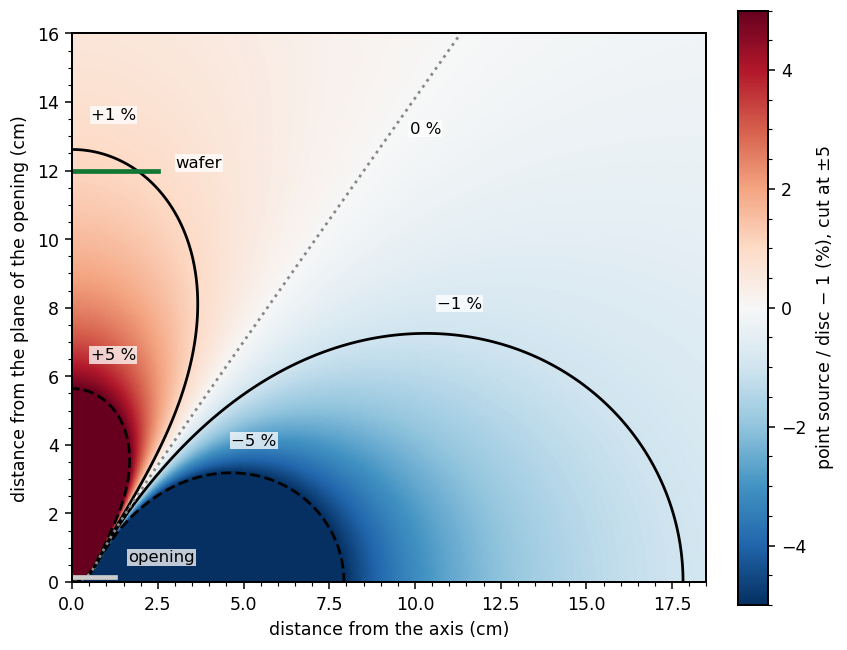

Gallium atoms stream from a round opening towards a wafer, where they help to build a crystal. How many land at each spot? An exact count adds up the whole opening. A shortcut pretends that all the atoms start from its centre. The map shows the shortcut's calculated error for surfaces parallel to the opening, with atoms leaving evenly across it and flying without collisions.

Straight ahead, in the red region, the shortcut promises too many atoms: it ignores that the opening's outer parts are farther away and send their atoms at a slant. Far to the side, in the blue, it promises too few, because the opening's near edge delivers more extra atoms than the far edge loses. Along the dotted line the two effects cancel.

Climb the left edge from the dashed curve, at about 5.6 cm, to the solid one, at about 12.6 cm. The distance grows 2.25 times and the error shrinks fivefold, roughly as the square of the distance.

The opening's radius is 1.26 cm, so straight ahead the shortcut is good to 1% beyond ten radii. For every direction, use the point where the −1% curve meets the bottom axis: about 14 radii. The green wafer straddles the limit; the solid curve shows which part of it meets the 1% standard: the part outside the loop.